\section*{Appendix: Response of a layered-crystal exciton to its masses and permittivities}

\subsection*{Question and model}

An exciton in a uniaxial layered semiconductor has reduced masses $\mu_\perp$ in the layer plane and $\mu_\parallel$ along the layer normal $z$. The relative permittivities are $\varepsilon_\perp$ and $\varepsilon_\parallel$. One of these four parameters is raised while the other three are held. Does the binding energy rise or fall, and by how much?

The premises are parabolic bands, a homogeneous crystal with a static permittivity tensor, a centre of mass at rest and no electron--hole exchange. In SI units the relative motion obeys
\begin{equation}
H=-\frac{\hbar^2}{2\mu_\perp}\left(\partial_x^2+\partial_y^2\right)-\frac{\hbar^2}{2\mu_\parallel}\partial_z^2-\frac{e^2}{4\pi\varepsilon_0\sqrt{\varepsilon_\perp\varepsilon_\parallel\rho^2+\varepsilon_\perp^2z^2}},
\label{eq:H}
\end{equation}
with $\rho^2=x^2+y^2$. The substitution $\zeta=z\sqrt{\varepsilon_\perp/\varepsilon_\parallel}$ makes the potential spherical and moves all anisotropy into the kinetic energy. Lengths are then measured in $a_\perp$ and energies in the transverse Rydberg $R_\perp$:
\begin{equation}
a_\perp=\frac{4\pi\varepsilon_0\hbar^2\sqrt{\varepsilon_\perp\varepsilon_\parallel}}{\mu_\perp e^2},\qquad
R_\perp=\frac{\mu_\perp e^4}{2(4\pi\varepsilon_0)^2\hbar^2\varepsilon_\perp\varepsilon_\parallel}.
\label{eq:units}
\end{equation}
With $r^2=\rho^2+\zeta^2$ this gives
\begin{equation}
\frac{H}{R_\perp}=-\partial_x^2-\partial_y^2-\gamma\,\partial_\zeta^2-\frac{2}{r},\qquad
\gamma=\frac{\mu_\perp\varepsilon_\perp}{\mu_\parallel\varepsilon_\parallel}.
\label{eq:scaled}
\end{equation}

\subsection*{Variational energy}

The Kohn--Luttinger trial function is $\psi=\exp\left(-\sqrt{\rho^2/a^2+\zeta^2/b^2}\right)$. Rescaling the axes turns it into $e^{-s}$, for which each Cartesian direction carries kinetic energy $1/3$ and $\langle 1/s\rangle=1$. The remaining angular average gives, for $b<a$,
\begin{equation}
E=\frac13\left(\frac{2}{a^2}+\frac{\gamma}{b^2}\right)-\frac{2\arcsin\sqrt{1-b^2/a^2}}{\sqrt{a^2-b^2}}.
\label{eq:E}
\end{equation}

Set $b=a\cos\theta$ with $0<\theta<\pi/2$. The potential term becomes $-2\theta/(a\sin\theta)$, and stationarity in $a$ and $\theta$ gives
\begin{align}
\frac1a&=\frac{3(\theta-\sin\theta\cos\theta)}{2\sin^3\theta},\qquad
\gamma=\frac{2\cos^3\theta\,(\sin\theta-\theta\cos\theta)}{\theta-\sin\theta\cos\theta},\label{eq:gamma}\\
f&\equiv-E_{\min}=\frac{3\theta(\theta-\sin\theta\cos\theta)}{2\sin^4\theta}.\label{eq:f}
\end{align}

This stationary point is the global minimum. In the variables $A=a^{-2}$ and $B=b^{-2}$ the kinetic energy is linear, while
\begin{equation}
\left\langle\frac1r\right\rangle=\int_0^1\left[\frac{1-u^2}{A}+\frac{u^2}{B}\right]^{-1/2}du .
\end{equation}
The inverse of the bracket is a weighted harmonic mean, which is concave and, for $0<u<1$, linear along rays from the origin alone. Its square root is therefore strictly concave, $E$ is strictly convex, and there is at most one stationary point for each $\gamma$. Since $\gamma$ in \eqref{eq:gamma} runs continuously from 1 at $\theta\to0$ to 0 at $\theta\to\pi/2$, each $\gamma$ between 0 and 1 belongs to one $\theta$. At the two ends $f$ equals $1$ and $3\pi^2/8$.

\subsection*{Prediction by reasoning}

\emph{Sign.} Raising either mass lowers the kinetic energy of every fixed trial function in \eqref{eq:H}. Raising either permittivity weakens the attraction in every fixed trial function. The minimum over the family moves the same way: the variational binding energy $W=R_\perp f$ rises with each mass and falls with each permittivity.

\emph{Size.} Let $p$ be the axial share of the kinetic energy. At the minimum the virial theorem makes the total kinetic energy equal to $f$, so
\begin{equation}
p=\frac{\gamma}{3b^2f}=\frac{\cos\theta\,(\sin\theta-\theta\cos\theta)}{\theta\sin^2\theta}.
\label{eq:p}
\end{equation}
Because $E$ is stationary in $a$ and $b$, its derivative with respect to $\gamma$ is the explicit one, $1/(3b^2)$. Hence $d\ln f/d\ln\gamma=-p$. Combined with the prefactor $R_\perp\propto\mu_\perp/(\varepsilon_\perp\varepsilon_\parallel)$, this yields
\begin{equation}
\begin{aligned}
\frac{\partial\ln W}{\partial\ln\mu_\parallel}&=p,&
\frac{\partial\ln W}{\partial\ln\mu_\perp}&=1-p,\\
\frac{\partial\ln W}{\partial\ln\varepsilon_\parallel}&=-(1-p),&
\frac{\partial\ln W}{\partial\ln\varepsilon_\perp}&=-(1+p).
\end{aligned}
\label{eq:exponents}
\end{equation}

The share $p$ lies between 0 and $1/3$. It is positive because $\sin\theta-\theta\cos\theta$ vanishes at $\theta=0$ and has the positive derivative $\theta\sin\theta$. With $\varphi=2\theta$, the condition $p<1/3$ reads $\varphi>3\sin\varphi/(2+\cos\varphi)$. Both sides vanish at $\varphi=0$, and
\begin{equation}
\frac{d}{d\varphi}\left[\varphi-\frac{3\sin\varphi}{2+\cos\varphi}\right]=\left(\frac{1-\cos\varphi}{2+\cos\varphi}\right)^2>0
\end{equation}
for $0<\varphi<\pi$.

These bounds on $p$ bracket the four responses. If a parameter grows by a factor $\lambda>1$ and $\gamma$ stays between 0 and 1, integration of \eqref{eq:exponents} confines the factor in $W$ to
\begin{itemize}
\item $1$ to $\lambda^{1/3}$ for $\mu_\parallel$;
\item $\lambda^{2/3}$ to $\lambda$ for $\mu_\perp$;
\item $\lambda^{-1}$ to $\lambda^{-2/3}$ for $\varepsilon_\parallel$;
\item $\lambda^{-4/3}$ to $\lambda^{-1}$ for $\varepsilon_\perp$.
\end{itemize}
On a logarithmic scale the in-plane permittivity has the strongest effect and the axial mass the weakest. The two permittivities enter $R_\perp$ alike but $\gamma$ oppositely: a larger $\varepsilon_\perp$ raises the coefficient $\gamma$ of the axial kinetic term in \eqref{eq:scaled}, whereas a larger $\varepsilon_\parallel$ lowers it.

\subsection*{Prediction by calculation}

The model crystal has the assumed values $\mu_\perp=0.2\,m_e$, $\mu_\parallel=0.5\,m_e$, $\varepsilon_\perp=8$ and $\varepsilon_\parallel=6$, where $m_e$ is the free-electron mass. The results belong to this model and not to a named compound. Equations \eqref{eq:units} and \eqref{eq:scaled} give $R_\perp=56.7$ meV and $\gamma=0.533$. Solving \eqref{eq:gamma} gives $\theta=0.644$, and from \eqref{eq:f} and \eqref{eq:p} follow $f=1.22$, $p=0.294$ and $W=69.0$ meV.

Each parameter is now multiplied in turn by $\lambda=1.2$. Raising $\mu_\parallel$ or $\varepsilon_\parallel$ changes $\gamma$ to $0.444$; raising $\mu_\perp$ or $\varepsilon_\perp$ changes it to $0.640$. The table lists the relative change of $W$ in per cent. The column ``power law'' uses \eqref{eq:exponents} with $p$ frozen at its initial value, and the last column minimises the energy anew.

\begin{center}
\begin{tabular}{lccc}
\hline
Raised & Bracket & Power law & New minimum\\
\hline
$\mu_\parallel$ & $0$ to $6.27$ & $5.51$ & $5.40$\\
$\mu_\perp$ & $12.92$ to $20.00$ & $13.73$ & $13.62$\\
$\varepsilon_\parallel$ & $-16.67$ to $-11.45$ & $-12.07$ & $-12.16$\\
$\varepsilon_\perp$ & $-21.58$ to $-16.67$ & $-21.02$ & $-21.10$\\
\hline
\end{tabular}
\end{center}

All four results have the predicted sign and lie inside their brackets. The last two columns differ because $p$ varies with $\gamma$ during the change.

How does the binding energy respond as the factor $\lambda$ on a single parameter grows? The plot shows the newly minimised $W$ divided by its initial value $W_0$, with the other three parameters held at their values in the model crystal. Raising either mass increases $W$, the in-plane mass more strongly, while raising either permittivity decreases it, the in-plane permittivity more strongly.

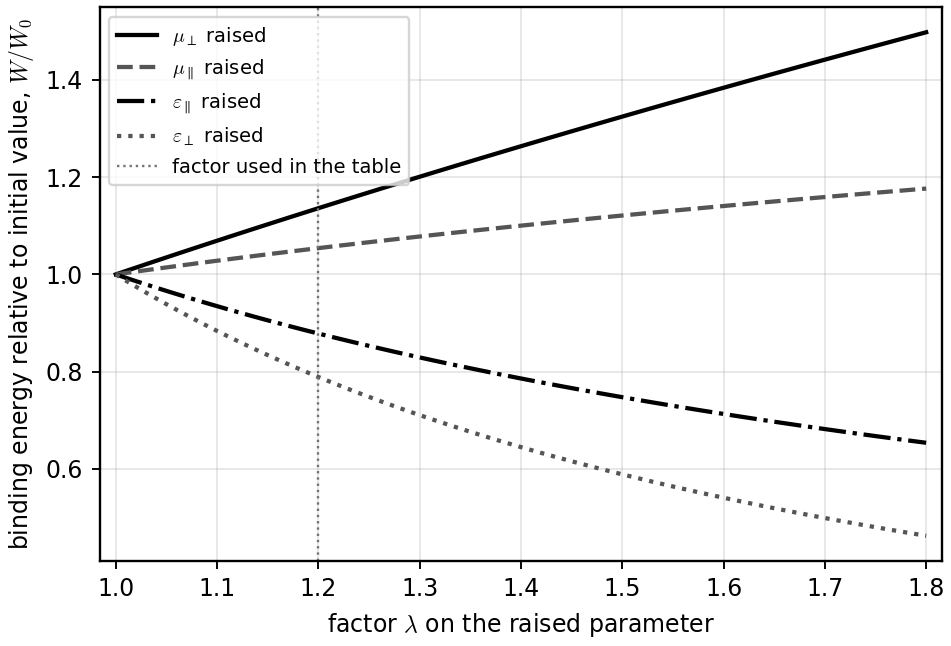

\subsection*{A large change: axial motion frozen}

Let $\mu_\parallel\to\infty$ with the other parameters held. Then $R_\perp$ is unchanged and $\gamma\to0$, so the binding energy must rise, and its variational value tends to $3\pi^2R_\perp/8$. For the model crystal this is $210$ meV, or $3.04$ times the initial value.

The ground-state energy of \eqref{eq:scaled} has the limit $-4$. Dropping the non-negative axial kinetic energy and using $1/r\le1/\rho$ bounds it from below by the planar problem, whose nodeless solution $e^{-2\rho}$ has energy $-4$. A product of $e^{-2\rho}$ and an axial function of width $w$ reaches this bound when $w\to0$ and $\gamma/w^2\to0$. The Kohn--Luttinger function therefore recovers the fraction $3\pi^2/32=0.925$ of the limiting binding energy, and the full limit for the model crystal is $4R_\perp=227$ meV.